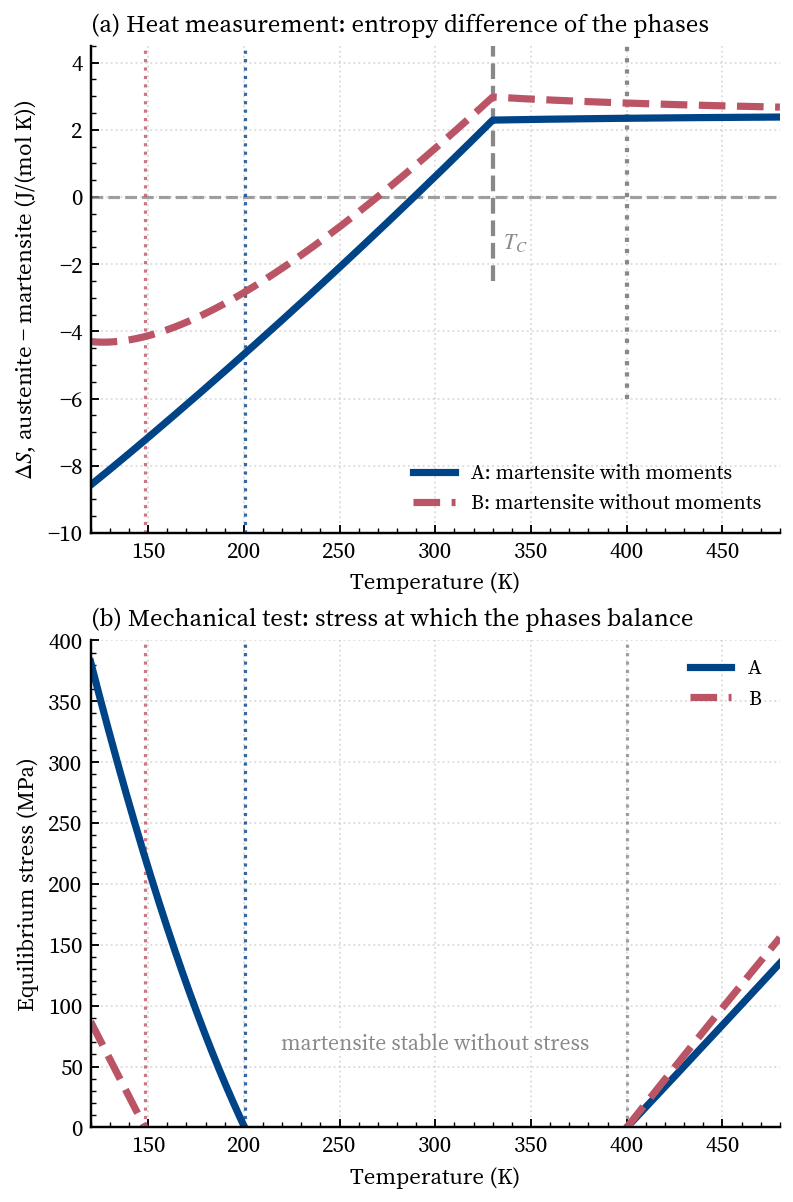

Helium-3 held slightly above its minimum melting pressure, near 29 bar, freezes on cooling and then melts again. Below about 0.3 K the solid has the higher entropy, because its nuclear spins stay disordered while the liquid's Fermi sea has settled. A Co-Cr-Ga-Si alloy that turns martensitic on cooling and later returns to austenite can follow the same scheme: austenite plays the liquid, martensite the solid, and tensile stress the pressure.

**What carries over.** The Clapeyron relation ties calorimetry to mechanics:

$$\frac{d\sigma}{dT}=\frac{\Delta S}{\varepsilon V},$$

where $\sigma$ is the equilibrium stress, $\Delta S$ the molar entropy of austenite minus that of martensite, $\varepsilon$ the transformation strain and $V$ the molar volume. The curves come from a mean-field spin and Debye-lattice model with round parameters, not fitted to any alloy, and with $\varepsilon V = 1.4$ cm³/mol.

On the warm side of (b), the blue line climbs to about 135 MPa in 80 K. That slope times $\varepsilon V$ is 2.4 J/(mol K), the height of the blue plateau in (a). Now read the blue curve in (a) where it meets the blue dotted line, and divide by 1.4: this is the slope at which the cold branch in (b) meets the axis, opposite in sign to the warm one and about twice as steep.

Case A is the close relative of helium-3, since its martensite keeps disordered moments (they order only at 40 K) while austenite becomes ferromagnetic. Case B is nearer to helium-4, whose very shallow melting minimum exists because the solid has more phonon entropy than the liquid. Here a soft, moment-free martensite wins through its lattice once the austenite spins order. Below the red dotted line its $\Delta S$ levels off, so the red stress branch is nearly straight, whereas the blue one steepens on cooling.

**What changes.** In helium-3 the minimum of the melting curve lies at positive pressure and can be measured directly. Here it falls in the empty stretch of (b), below zero stress, at the temperature where $\Delta S$ changes sign in (a). Reversing the load doesn't reach it, because compression favours other martensite variants and again does work in martensite's favour.

The entropy curve still gives its depth. For case A, the area under the blue curve from its zero to 400 K is a triangle up to $T_C$, about 50 J/mol, plus a near-rectangle beyond, about 160 J/mol. Dividing the sum by 1.4 cm³/mol puts the formal minimum about 150 MPa below the axis. The same 210 J/mol is the largest driving force towards martensite without stress; if hysteresis demands more, the alloy never transforms on cooling, and there is no return to observe.